# Autler–Townes doublet of a weak probe

A sufficiently strong coupling field on the transition e–r of a three-level atom splits the absorption line of a weak probe on g–e into two lines, the Autler–Townes doublet. Their separation depends on the amplitude of the coupling field and therefore measures it.

## 1. Premises and conventions

**Levels.** The atom is at rest and has three nondegenerate levels $|g\rangle$, $|e\rangle$, $|r\rangle$, in order of increasing energy, with transition frequencies $\omega_{eg}$ and $\omega_{re}$. All frequencies and rates are angular.

**Fields.** The classical probe $E_p\cos\omega_p t$ couples g to e, and the classical coupling field $E_c\cos\omega_c t$ couples e to r. The model contains no other couplings. Let $d_{ge}$ and $d_{er}$ be the moduli of the electric dipole matrix elements along the respective polarizations. With $E_p$ and $E_c$ the peak amplitudes, the Rabi frequencies and detunings are

$$
\Omega_p=\frac{d_{ge}E_p}{\hbar},\qquad \Omega_c=\frac{d_{er}E_c}{\hbar},\qquad \delta=\omega_p-\omega_{eg},\qquad \Delta_c=\omega_c-\omega_{re}. \tag{1}
$$

The phases of $|e\rangle$ and $|r\rangle$ are chosen so that both couplings enter the Hamiltonian with a plus sign.

**Rotating-wave approximation.** Rabi frequencies, detunings and damping rates are small compared with $\omega_p$ and $\omega_c$, and terms oscillating at $2\omega_p$ or $2\omega_c$ are dropped.

**Damping.** The density matrix obeys the Lindblad equation

$$
\dot\rho=-\frac{i}{\hbar}[H,\rho]+\sum_k\left(L_k\rho L_k^\dagger-\tfrac12\{L_k^\dagger L_k,\rho\}\right). \tag{2}
$$

Decay is described by the jump operators $\sqrt{\Gamma_e}\,|g\rangle\langle e|$, $\sqrt{\Gamma_{re}}\,|e\rangle\langle r|$ and $\sqrt{\Gamma_{rg}}\,|g\rangle\langle r|$, with $\Gamma_e>0$ and $\Gamma_{rg}>0$. Dephasing is described by $\sqrt{2\kappa_e}\,|e\rangle\langle e|$ and $\sqrt{2\kappa_r}\,|r\rangle\langle r|$.

**Weak probe.** We seek the steady state to first order in $\Omega_p$ and to all orders in $\Omega_c$.

## 2. Equations of motion

In the laboratory frame,

$$
\frac{H_{\rm lab}}{\hbar}=\omega_{eg}|e\rangle\langle e|+(\omega_{eg}+\omega_{re})|r\rangle\langle r|+\Big(\Omega_p\cos\omega_pt\,|e\rangle\langle g|+\Omega_c\cos\omega_ct\,|r\rangle\langle e|+\text{h.c.}\Big).
$$

Transform with $U=\exp\left[i\omega_pt\,|e\rangle\langle e|+i(\omega_p+\omega_c)t\,|r\rangle\langle r|\right]$, so that $H=UH_{\rm lab}U^\dagger+i\hbar\dot UU^\dagger$. The last term lowers the diagonal elements of $H/\hbar$ by $\omega_p$ for e and by $\omega_p+\omega_c$ for r. Each coupling acquires a phase factor, giving $e^{i\omega t}\cos\omega t=\tfrac12(1+e^{2i\omega t})$, of which the rotating-wave approximation keeps the $\tfrac12$. In the basis (g, e, r),

$$
H=\hbar\begin{pmatrix}0&\Omega_p/2&0\\ \Omega_p/2&-\delta&\Omega_c/2\\ 0&\Omega_c/2&-(\delta+\Delta_c)\end{pmatrix}. \tag{3}
$$

The jump operators acquire phase factors that cancel in Eq. (2), so the damping keeps its form.

Each term $L_k\rho L_k^\dagger$ is diagonal and does not feed the coherences. The anticommutators damp $\rho_{eg}=\langle e|\rho|g\rangle$ and $\rho_{rg}=\langle r|\rho|g\rangle$ at the positive rates

$$
\gamma_{ge}=\frac{\Gamma_e}{2}+\kappa_e,\qquad \gamma_{gr}=\frac{\Gamma_{re}+\Gamma_{rg}}{2}+\kappa_r .
$$

Evaluating the commutator with Eq. (3) gives

$$
\begin{aligned}
\dot\rho_{eg}&=-(\gamma_{ge}-i\delta)\rho_{eg}-\frac{i\Omega_p}{2}(\rho_{gg}-\rho_{ee})-\frac{i\Omega_c}{2}\rho_{rg},\\
\dot\rho_{rg}&=-\left[\gamma_{gr}-i(\delta+\Delta_c)\right]\rho_{rg}-\frac{i\Omega_c}{2}\rho_{eg}+\frac{i\Omega_p}{2}\rho_{re}.
\end{aligned} \tag{4}
$$

## 3. First-order response

Without the probe, the population $\rho_{ee}+\rho_{rr}$ decreases at the rate $\Gamma_e\rho_{ee}+\Gamma_{rg}\rho_{rr}$, so the unique steady state is $|g\rangle\langle g|$. The steady-state equations, with $\operatorname{tr}\rho=1$, are therefore a nonsingular linear system at $\Omega_p=0$, and their solution is a power series in $\Omega_p$.

The substitution $|g\rangle\to-|g\rangle$ reverses the signs of $\Omega_p$, $\rho_{eg}$ and $\rho_{rg}$, and leaves the populations and $\rho_{re}$ unchanged. Hence $\rho_{eg}$ and $\rho_{rg}$ are odd in $\Omega_p$, while $1-\rho_{gg}$, $\rho_{ee}$ and $\rho_{re}$ start at order $\Omega_p^2$. Setting $\rho_{gg}=1$ and $\rho_{ee}=\rho_{re}=0$ in Eq. (4) thus omits terms of order $\Omega_p^3$ and leaves

$$
i\frac{d}{dt}\begin{pmatrix}\rho_{eg}\\ \rho_{rg}\end{pmatrix}=(M-\delta)\begin{pmatrix}\rho_{eg}\\ \rho_{rg}\end{pmatrix}+\begin{pmatrix}\Omega_p/2\\0\end{pmatrix},\qquad
M=\begin{pmatrix}-i\gamma_{ge}&\Omega_c/2\\ \Omega_c/2&-\Delta_c-i\gamma_{gr}\end{pmatrix}. \tag{5}
$$

In the steady state the second row gives

$$
\rho_{rg}=-\frac{i\Omega_c/2}{\gamma_{gr}-i(\delta+\Delta_c)}\,\rho_{eg}.
$$

Inserting this into the first row yields the probe coherence:

$$
\boxed{\;\rho_{eg}=-\frac{i\Omega_p}{2}F(\delta),\qquad F(\delta)=\left[\gamma_{ge}-i\delta+\frac{\Omega_c^2/4}{\gamma_{gr}-i(\delta+\Delta_c)}\right]^{-1}\;} \tag{6}
$$

The probe contributes $-\tfrac{i}{2}\Omega_p(\rho_{eg}-\rho_{ge})=\Omega_p\operatorname{Im}\rho_{eg}$ to $\dot\rho_{gg}$. Each atom it removes from g absorbs one probe photon, so the absorption rate per atom is

$$
R=\frac{\Omega_p^2}{2}A(\delta),\qquad A(\delta)=\operatorname{Re}F(\delta).
$$

We call $A$ the line shape. At $\Omega_c=0$ it is a single Lorentzian whose half width at half maximum is $\gamma_{ge}$.

## 4. Poles and weights

Clearing the inner fraction in Eq. (6) gives

$$
F=\frac{i(\delta+\Delta_c+i\gamma_{gr})}{(\delta+i\gamma_{ge})(\delta+\Delta_c+i\gamma_{gr})-\Omega_c^2/4}.
$$

The denominator is $\det(\delta-M)$, so for $\Omega_c>0$ the poles are the eigenvalues of $M$. Define

$$
\bar\gamma=\frac{\gamma_{ge}+\gamma_{gr}}{2},\qquad \eta=\gamma_{ge}-\gamma_{gr}.
$$

The quadratic formula then gives

$$
\delta_\pm=-\frac{\Delta_c}{2}-i\bar\gamma\pm\frac S2,\qquad S=\sqrt{\Omega_c^2+(\Delta_c-i\eta)^2},\qquad \operatorname{Re}S\ge0. \tag{7}
$$

Write $\delta_\pm=x_\pm-i\gamma_\pm$ with real positions $x_\pm$ and half widths $\gamma_\pm$. For a normalized eigenvector $v=(v_e,v_r)$ the eigenvalue is $v^\dagger Mv$, whose imaginary part is $-\gamma_{ge}|v_e|^2-\gamma_{gr}|v_r|^2$. Thus $\gamma_\pm>0$, and the transients of Eq. (5) decay.

For $S\ne0$, use $\delta_+-\delta_-=S$ and $\delta_\pm+\Delta_c+i\gamma_{gr}=\tfrac12(\Delta_c-i\eta\pm S)$ to expand in partial fractions:

$$
F=\sum_\pm\frac{iw_\pm}{\delta-\delta_\pm},\qquad w_\pm=\frac12\left(1\pm\frac{\Delta_c-i\eta}{S}\right). \tag{8}
$$

The real part is

$$
A(\delta)=\sum_\pm\frac{\gamma_\pm\operatorname{Re}w_\pm-(\delta-x_\pm)\operatorname{Im}w_\pm}{(\delta-x_\pm)^2+\gamma_\pm^2}. \tag{9}
$$

Each pole contributes a Lorentzian of area $\pi\operatorname{Re}w_\pm$ and a dispersive term that is odd about $x_\pm$. The odd terms vanish on integration between symmetric limits tending to infinity. Since $w_++w_-=1$, the total area is $\pi$: the coupling field redistributes the absorption and conserves its integral.

## 5. Resonant coupling

### Splitting of the poles

At $\Delta_c=0$ we have $S=\sqrt{\Omega_c^2-\eta^2}$, and there are three cases.

- For $\Omega_c<|\eta|$, $S$ is imaginary. Both poles have position zero, and their half widths are $\bar\gamma\pm\tfrac12\sqrt{\eta^2-\Omega_c^2}$.
- For $\Omega_c=|\eta|$, they merge into a double pole at $-i\bar\gamma$.
- For $\Omega_c>|\eta|$, $S$ is real, and the poles have different positions and equal half widths.

The last case is the resonant doublet:

$$
\boxed{\;x_+-x_-=\sqrt{\Omega_c^2-(\gamma_{ge}-\gamma_{gr})^2},\qquad \gamma_\pm=\frac{\gamma_{ge}+\gamma_{gr}}{2}\;} \tag{10}
$$

Its weights are $w_\pm=\tfrac12\mp i\eta/(2S)$, so the two Lorentzians have equal areas.

### Separation of the maxima

The Lorentzians in Eq. (9) overlap, and for $\eta\neq0$ they carry dispersive terms, so the maxima of $A$ need a calculation of their own. Put $K=\gamma_{ge}\gamma_{gr}+\Omega_c^2/4$ and $u=\delta^2$. At $\Delta_c=0$,

$$
F=\frac{\gamma_{gr}-i\delta}{K-\delta^2-2i\bar\gamma\delta},\qquad A=\frac{\gamma_{gr}K+\gamma_{ge}u}{(K-u)^2+4\bar\gamma^2u}.
$$

By the quotient rule, $dA/du$ equals $N(u)$ divided by the square of the denominator of $A$, where

$$
N(u)=-\gamma_{ge}u^2-2\gamma_{gr}Ku+K\left[(\gamma_{ge}+2\gamma_{gr})K-4\gamma_{gr}\bar\gamma^2\right]. \tag{11}
$$

For $u\ge0$, $N$ decreases monotonically and without bound. The line therefore has two maxima if $N(0)>0$, and otherwise a single maximum at $\delta=0$. The square bracket equals $(\gamma_{ge}+2\gamma_{gr})\Omega_c^2/4-\gamma_{gr}^3$, so a central dip exists when

$$
\Omega_c>\Omega_{\rm dip}=\sqrt{\frac{4\gamma_{gr}^3}{\gamma_{ge}+2\gamma_{gr}}}. \tag{12}
$$

The two thresholds are related by

$$
\eta^2-\Omega_{\rm dip}^2=\frac{4\bar\gamma^2(\gamma_{ge}-2\gamma_{gr})}{\gamma_{ge}+2\gamma_{gr}}.
$$

As $\Omega_c$ grows, the dip thus appears before the poles split if $\gamma_{ge}>2\gamma_{gr}$, and after they split if $\gamma_{ge}<2\gamma_{gr}$.

The discriminant of Eq. (11) is $16\bar\gamma^2K(K-\gamma_{ge}\gamma_{gr})=4\bar\gamma^2K\Omega_c^2$. For $\Omega_c>\Omega_{\rm dip}$, the positive root $u$ gives the separation $s=2\sqrt u$ of the maxima:

$$
s^2=\frac{4}{\gamma_{ge}}\left(\bar\gamma\,\Omega_c\sqrt K-\gamma_{gr}K\right). \tag{13}
$$

For $\Omega_c\gg\bar\gamma$, insert $\sqrt K=\Omega_c/2+\gamma_{ge}\gamma_{gr}/\Omega_c+\dots$ to obtain

$$
s^2=\Omega_c^2+2\gamma_{gr}\eta+O(\bar\gamma^4/\Omega_c^2).
$$

Both $s$ and the pole splitting therefore approach $\Omega_c$. For $\eta>0$, $s$ approaches it from above and the pole splitting from below.

### Field amplitude from the maxima

A reading of $s$ fixes $u=s^2/4$. The condition $N(u)=0$ is then a quadratic equation for $K$:

$$
(\gamma_{ge}+2\gamma_{gr})K^2-BK-\gamma_{ge}u^2=0,\qquad B=2\gamma_{gr}(u+2\bar\gamma^2).
$$

Its roots have opposite signs. Taking the positive one, and using the definition of $K$ and Eq. (1), gives

$$
K=\frac{B+\sqrt{B^2+4\gamma_{ge}(\gamma_{ge}+2\gamma_{gr})u^2}}{2(\gamma_{ge}+2\gamma_{gr})},\qquad \Omega_c=2\sqrt{K-\gamma_{ge}\gamma_{gr}},\qquad E_c=\frac{\hbar\Omega_c}{d_{er}}. \tag{14}
$$

## 6. Strong coupling at any detuning

Define the generalized Rabi frequency $W$ and the mixing angle $\theta$, with $0<\theta<\pi/2$, by

$$
W=\sqrt{\Omega_c^2+\Delta_c^2},\qquad \cos2\theta=\frac{\Delta_c}{W},\qquad \sin2\theta=\frac{\Omega_c}{W}.
$$

Without damping, $M$ becomes

$$
M_0=-\frac{\Delta_c}{2}+\frac W2\begin{pmatrix}\cos2\theta&\sin2\theta\\ \sin2\theta&-\cos2\theta\end{pmatrix}.
$$

Its eigenvectors are the dressed states, with eigenvalues $\lambda_\pm$:

$$
|+\rangle=\cos\theta\,|e\rangle+\sin\theta\,|r\rangle,\qquad |-\rangle=-\sin\theta\,|e\rangle+\cos\theta\,|r\rangle,\qquad \lambda_\pm=\frac{-\Delta_c\pm W}{2}.
$$

Now add the premise $W\gg\gamma_{ge},\gamma_{gr}$, which implies $|\eta|\ll W$. Expanding Eqs. (7) and (8) in $\eta/W$ gives

$$
S=W-i\eta\cos2\theta-\frac{\eta^2\sin^22\theta}{2W}+\dots,\qquad w_\pm=\frac{1\pm\cos2\theta}{2}\mp\frac{i\eta\sin^22\theta}{2W}+\dots
$$

The positions are therefore $x_\pm=\lambda_\pm+O(\eta^2/W)$. To first order in $\eta$ the half widths are $\bar\gamma\pm\tfrac12\eta\cos2\theta$, that is,

$$
\gamma_+=\gamma_{ge}\cos^2\theta+\gamma_{gr}\sin^2\theta,\qquad \gamma_-=\gamma_{ge}\sin^2\theta+\gamma_{gr}\cos^2\theta. \tag{15}
$$

The weights are $\cos^2\theta$ and $\sin^2\theta$, with relative corrections of order $\eta/W$. For $\delta$ within a few half widths of either $\lambda_+$ or $\lambda_-$, Eq. (9) becomes, to leading order at fixed $\theta$,

$$
\boxed{\;A(\delta)\simeq\frac{\gamma_+\cos^2\theta}{(\delta-\lambda_+)^2+\gamma_+^2}+\frac{\gamma_-\sin^2\theta}{(\delta-\lambda_-)^2+\gamma_-^2},\qquad \lambda_+-\lambda_-=\sqrt{\Omega_c^2+\Delta_c^2}\;} \tag{16}
$$

The weights equal $|\langle e|\pm\rangle|^2$: the probe couples g to e, and each dressed state absorbs in proportion to its content of e. They fix the areas of the lines, while the heights are $\cos^2\theta/\gamma_+$ and $\sin^2\theta/\gamma_-$.

For $\Delta_c\gg\Omega_c$, the line with the larger weight lies at $\lambda_+\simeq\Omega_c^2/(4\Delta_c)$ and is the light-shifted g–e transition. The other lies near $\delta=-\Delta_c$, the two-photon resonance from g to r.

## 7. Illustration: a model caesium Rydberg electrometer

Let g be the ground state of a caesium atom, e a Rydberg level excited directly by the probe, and r a higher Rydberg level coupled to e by a microwave field. We assume $d_{er}$ = 1000 $ea_0$, with $ea_0$ the atomic unit of dipole moment, $\gamma_{ge}/2\pi$ = 1.0 MHz and $\gamma_{gr}/2\pi$ = 0.4 MHz. These are assumed parameters, and the results are those of the model.

The poles split above $\Omega_c/2\pi$ = 0.600 MHz, which corresponds to $E_c$ = 46.9 mV/m. By Eq. (12), the dip appears at the lower value $\Omega_{\rm dip}/2\pi$ = 0.377 MHz, or 29.5 mV/m.

The separation $s$ of the maxima, Eq. (13), and the pole splitting $x_+-x_-$, Eq. (10), are compared with $\Omega_c$ in the figure, for $\Delta_c=0$, $\gamma_{ge}/2\pi$ = 1.0 MHz and $\gamma_{gr}/2\pi$ = 0.4 MHz. Between $\Omega_{\rm dip}$ and $|\eta|$ the line already has two maxima, although both poles still have position zero. At stronger coupling, $s$ approaches $\Omega_c$ from above and the pole splitting approaches it from below.

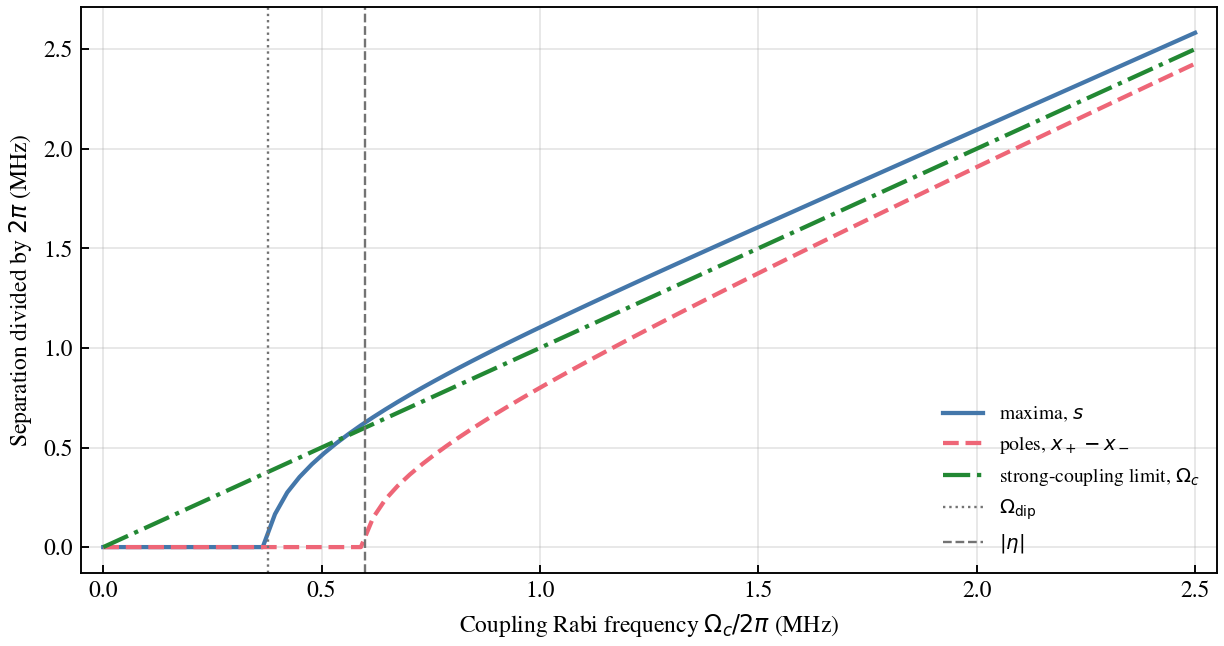

Take a made-up reading with resonant microwaves: two maxima separated by $s/2\pi$ = 5.0 MHz. Equation (14) gives $\Omega_c/2\pi$ = 4.954 MHz and the microwave amplitude

**$E_c$ = 0.3871 V/m.**

By Eq. (10), the poles are 4.917 MHz apart, and each has a half width of 0.70 MHz, both in ordinary frequency. The pole splitting is smaller than $\Omega_c$, and the separation of the maxima is larger. Setting $\Omega_c=s$ would give 0.3908 V/m, which is too high by 0.94%.

Now detune the same field by $\Delta_c/2\pi$ = 4.0 MHz. Then $W/2\pi$ = 6.367 MHz, $\theta$ = 0.446 rad, and the expansion parameter is $\eta/W$ = 0.094. The doublet becomes asymmetric:

| Quantity | Poles, Eqs. (7) and (8) | Dressed states, Eqs. (15) and (16) |
|---|---|---|
| Position of line +, divided by $2\pi$ (MHz) | 1.175 | 1.183 |
| Position of line −, divided by $2\pi$ (MHz) | -5.175 | -5.183 |
| $\gamma_+/2\pi$ (MHz) | 0.889 | 0.888 |
| $\gamma_-/2\pi$ (MHz) | 0.511 | 0.512 |
| Share of the area in line + | 0.817 | 0.814 |
| Share of the area in line − | 0.183 | 0.186 |

Identifying the pole splitting $x_+-x_-$ with $W$ and using $\Omega_c=\sqrt{W^2-\Delta_c^2}$ returns a field of 0.3854 V/m, which is 0.44% below the amplitude found from the resonant reading.